The absorption coefficient that maximises the absorbed photon density at the bottom of a resist

A resist film fills the depth range 0 ≤ z ≤ T, with z = 0 at the illuminated top and z = T at the bottom. Light of wavelength λ falls on it uniformly and at normal incidence. Each photon carries the energy E = hc/λ, where h is Planck's constant and c is the speed of light in vacuum. The dose D is the incident energy per unit area. The incident photon fluence, the mean number of photons per unit area, is therefore Φ₀ = D/E.

Four premises hold throughout. The film is homogeneous. Neither of its surfaces reflects, and no light returns from the substrate. Photons travel straight until they are absorbed, and each absorption is counted where it occurs. The absorbing power of the film does not change during exposure. Unless a problem says otherwise, T, λ and D are held fixed.

Problem 1. How much light reaches a given depth?

The film contains atoms of several kinds i, with number densities ρᵢ and absorption cross sections σᵢ at the wavelength λ. The atoms absorb independently. Find the fluence Φ(z) and the fraction A of the light that the film absorbs.

Predict first: if the upper half of the film transmits one half of the light, what does the whole film transmit?

Solution. A layer of thickness dz holds ρᵢ dz atoms of kind i per unit area. A photon that enters it is absorbed with probability α dz, where

α = Σᵢ ρᵢσᵢ.   (1)

This defines the absorption coefficient α. The fluence obeys dΦ/dz = −αΦ, and without reflection it starts from Φ(0) = Φ₀. Integration gives the Beer–Lambert law:

Φ(z) = Φ₀ exp(−αz).   (2)

Light that does not reach the substrate has been absorbed, so

A = 1 − exp(−αT).   (3)

By (2), the transmissions of successive layers multiply. Two halves that each transmit one half transmit one quarter together.

Problem 2. How many photons are absorbed per unit volume?

Find the mean number n(z) of photons absorbed per unit volume, called the absorbed photon density, and locate its smallest value in the film.

Predict first: doubling α doubles n at the top. Does it double n at the bottom?

Solution. The photons absorbed between z and z + dz are those that the beam loses there. Hence n = −dΦ/dz, or

n(z) = αΦ₀ exp(−αz).   (4)

The integral of (4) from 0 to T is Φ₀[1 − exp(−αT)] = Φ₀A, in agreement with (3). The density falls steadily with depth, so its smallest value lies at the bottom:

n(T) = αΦ₀ exp(−αT).   (5)

The factor α measures how readily the bottom layer absorbs a photon that reaches it. The factor exp(−αT) is the probability that the photon gets that far. Doubling α multiplies n(T) by 2 exp(−αT), which is less than 2. For αT > ln 2 this multiplier is less than 1, and the doubling lowers the bottom density.

Problem 3. Which absorption coefficient is best for the bottom?

Maximise n(T) over α > 0. Then find the least dose that gives at least a target density nₜ at every depth.

Predict first: α is an inverse length. Which length can set its best value, and can the dose matter?

Solution. The product rule applied to (5) gives

dn(T)/dα = Φ₀(1 − αT) exp(−αT).

The derivative is positive for αT < 1 and negative for αT > 1. The global maximum is therefore

αₒₚₜ = 1/T,   nₘₐₓ = Φ₀/(eT),   (6)

where e is the base of natural logarithms. The dose scales the height of the maximum and leaves its position unchanged.

The balance behind (6) appears in the logarithmic derivative, d ln n(T)/dα = 1/α − T. An increment dα raises the absorbing power of the bottom layer by the fraction dα/α and lowers the fluence arriving there by the fraction T dα. The gain and the loss cancel at α = 1/T.

The bottom has the smallest density in the film, so the target is met at every depth when n(T) ≥ nₜ. With Φ₀ = D/E, this requires

D ≥ E nₜ exp(αT)/α.

The right side is least at α = 1/T, where it equals eETnₜ. With α optimised for each thickness, the least dose is proportional to T.

Problem 4. What does the optimal film do with the light?

At αT = 1, find the absorbed fraction and the ratio of bottom to top density. Then decide whether αT = 1 also selects the best thickness for a given α.

Predict first: a film has αT < 1. Does making it thicker, until αT = 1, help its bottom layer?

Solution. Equation (3) gives

A = 1 − 1/e = 63 percent.

Equations (2) and (4) give

n(T)/n(0) = Φ(T)/Φ₀ = 1/e = 37 percent.

The bottom thus receives 37 percent of the top dose, and this light passes on into the substrate. A larger α would raise A, but by Problem 3 it would lower n(T).

For the last question, differentiate (5) with respect to T at fixed α:

dn(T)/dT = −α n(T) < 0.

Thickening the film lowers the bottom density at every thickness, because it adds absorber above the bottom layer without changing that layer's absorbing power. The condition αT = 1 selects α for a given T. It does not select T for a given α.

Problem 5. How sharp is the maximum?

Express n(T)/nₘₐₓ through x = αT. Find the range of x in which the bottom density is at least 90 percent of its maximum.

Predict first: does this range extend equally far on both sides of x = 1?

Solution. Dividing (5) by nₘₐₓ gives

g(x) = n(T)/nₘₐₓ = x exp(1 − x).   (7)

At x = 1 the function equals 1, and its first three derivatives are 0, −1 and 2. With δ = x − 1, its Taylor series begins

g = 1 − δ²/2 + δ³/3 + …

A small departure from the optimum costs nothing in first order, and the cubic term makes the fall gentler on the side of large x.

Since g rises from 0 to 1 and then falls towards 0, the equation g(x) = 0.9 has two roots. Solving it numerically gives

x₁ = 0.608,   x₂ = 1.53.

The required range is x₁ ≤ x ≤ x₂, and it extends farther above 1 than below. Its two ends have the same bottom density but different depth profiles. The ratio n(T)/n(0) = exp(−x) is 54 percent at x₁ and 22 percent at x₂. Of these two films, the weaker absorber is exposed more evenly.

The two roots of g(x) = 0.9 are marked on a plot of (7) against x = αT at fixed T, λ and D, together with the absorbed fraction A and the ratio n(T)/n(0). The bottom density rises steeply, peaks at x = 1 and falls more gently, staying at or above 90 percent of its maximum from x₁ to x₂. Beyond the peak A keeps rising while g and n(T)/n(0) both fall, so the film absorbs more light in total but less at its bottom.

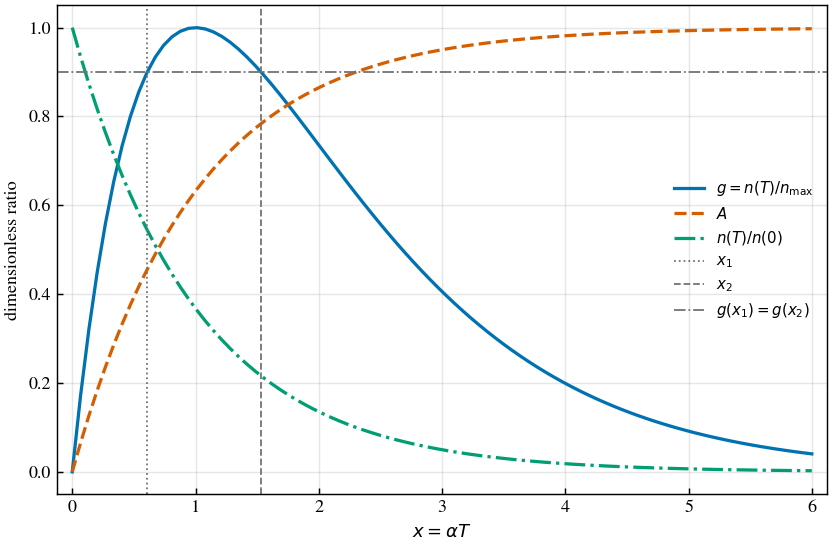

Problem 6. What changes for a bottom slice of finite thickness?

Find the probability p that an incident photon is absorbed in the slice T − s ≤ z ≤ T, with 0 < s < T. Maximise p over α.

Predict first: the slice lies above the plane z = T. Will its best α be larger or smaller than 1/T?

Solution. Integrating n(z)/Φ₀ over the slice gives

p = exp[−α(T − s)] − exp(−αT).   (8)

Its derivative is

dp/dα = exp(−αT) [T − (T − s) exp(αs)].

The bracket starts from s at α = 0 and decreases steadily, passing through zero when exp(αs) = T/(T − s). Write r = s/T. The maximum lies at

αₛ = −ln(1 − r)/(rT).   (9)

There exp(−αₛT) = (1 − r)^(1/r) and exp(αₛs) − 1 = r/(1 − r). By (8), p is the product of these two expressions:

pₘₐₓ = r(1 − r)^(1/r − 1).   (10)

Expanding the logarithm in (9) gives αₛT = 1 + r/2 + r²/3 + …, with every term positive. The best coefficient for a finite slice is larger than 1/T, and it tends to the value in (6) as the slice becomes thin.

Problem 7. Does the same optimum minimise photon noise and failures?

Take a cell of the bottom slice with area w² and height s. Assume that the number of photons incident on this area follows a Poisson distribution and that the photons are absorbed independently. In this model a cell fails if it absorbs fewer than m photons, where m is a fixed positive integer. Find the relative fluctuation ε of the absorbed count, defined as standard deviation over mean, and the failure probability P.

Predict first: will the α that minimises P depend on the threshold m?

Solution. The mean incident number is M = Φ₀w², and j photons arrive with probability exp(−M) Mʲ/j!. Of these, k are absorbed in the cell with the binomial probability [j!/(k!(j − k)!)] pᵏ(1 − p)ʲ⁻ᵏ. Multiply the two probabilities and sum over j ≥ k, writing l = j − k:

Prob(k) = exp(−M) [(Mp)ᵏ/k!] Σₗ [M(1 − p)]ˡ/l!.

The sum equals exp[M(1 − p)], so

Prob(k) = exp(−N) Nᵏ/k!,   N = Φ₀w²p.   (11)

This is a Poisson distribution with mean N and variance N. Hence ε = 1/√N. Substituting Φ₀ = D/E gives

D w² ε² = E/p ≥ E/pₘₐₓ.   (12)

Dose, cell width and noise are tied together. Once α = αₛ, halving w at the same ε and s takes four times the dose.

The failure probability is the sum of (11) over the counts below the threshold:

P = exp(−N) Σₖ Nᵏ/k!,   k = 0, 1, …, m − 1.   (13)

When this is differentiated, the terms cancel in pairs and leave

dP/dN = −exp(−N) Nᵐ⁻¹/(m − 1)! < 0.

Both ε and P fall as N rises. Both are therefore least at αₛ, whatever the threshold m.

Problem 8. A fluorine-rich EUV resist

A fluorine-rich resist of thickness T = 30 nm is exposed to extreme ultraviolet (EUV) light with λ = 13.5 nm and D = 50 mJ/cm². Describe it by a model with these assumed parameters: a fluorine number density ρ = 40 nm⁻³, a fluorine cross section σ = 0.0003 nm², and a contribution α₀ = 3 µm⁻¹ from all other atoms. Assume that α₀ and T stay fixed when ρ is varied. For the counting cell assume w = 5 nm, s = 3 nm and m = 5. Results that rest on these parameters are the model's.

(a) Find the optimal coefficient and the greatest bottom density.
(b) Compare the fluorine-rich film with the same model without fluorine, and with films that have α = 1/T and α = 2/T.
(c) Find the photon noise and the failure probability of a bottom cell.
(d) Find the fluorine density that reaches the optimum.

Predict first: evaluate (α₀ + ρσ)T. Would more fluorine raise or lower the bottom density?

Solution. (a) The photon energy is E = 91.8 eV, so Φ₀ = 34.0 nm⁻². Equation (6) gives

αₒₚₜ = 33.3 µm⁻¹,   nₘₐₓ = 0.417 nm⁻³.

Neither value depends on the assumed parameters.

(b) By (1), the fluorine-rich film has α = α₀ + ρσ = 15 µm⁻¹, so αT = 0.45. This is below 1, and more fluorine would raise the bottom density. Equations (3), (5) and (7) give:

No fluorine: αT = 0.090, A = 8.6 percent, n(T) = 0.0932 nm⁻³, g = 0.224.
Fluorine-rich: αT = 0.45, A = 36.2 percent, n(T) = 0.325 nm⁻³, g = 0.780.
α = 1/T: αT = 1, A = 63.2 percent, n(T) = 0.417 nm⁻³, g = 1.
α = 2/T: αT = 2, A = 86.5 percent, n(T) = 0.307 nm⁻³, g = 0.736.

The fluorine multiplies α by 5 and the bottom density by the smaller factor 3.49. The last film absorbs the most light of the four, yet its bottom density is below that of the fluorine-rich film.

Predict the next step: between the fluorine-rich film and the film with α = 1/T, which changes by the larger factor, ε or P?

(c) Equations (8), (11) and (13) give:

No fluorine: N = 7.02, ε = 37.7 percent, P = 0.17.
Fluorine-rich: N = 24.9, ε = 20.0 percent, P = 2.8 × 10⁻⁷.
α = 1/T: N = 32.9, ε = 17.4 percent, P = 2.9 × 10⁻¹⁰.

Going from the fluorine-rich film to α = 1/T divides ε by 1.15 and divides P by the much larger factor 960.

For this finite slice, (9) puts the optimum at αₛ = 35.1 µm⁻¹. By (10), the choice α = 1/T already collects 99.9 percent of the greatest possible count. By (12), a fluctuation of 10 percent takes 201 mJ/cm² in the fluorine-rich film, and no choice of α achieves it with less than 152 mJ/cm².

(d) Solving α₀ + ρσ = x/T for the fluorine density gives ρ = (x/T − α₀)/σ. The model enters the range of Problem 5 at x = x₁, which takes ρ = 57.6 nm⁻³. It reaches the optimum at x = 1, which takes ρ = 101 nm⁻³.

At that density the 30 nm film has α = 33.3 µm⁻¹, absorbs 63 percent of the light and passes 37 percent of the top dose to its bottom. With a dose of 39.0 mJ/cm² it attains the bottom density for which the fluorine-rich film with α = 15 µm⁻¹ needs 50 mJ/cm².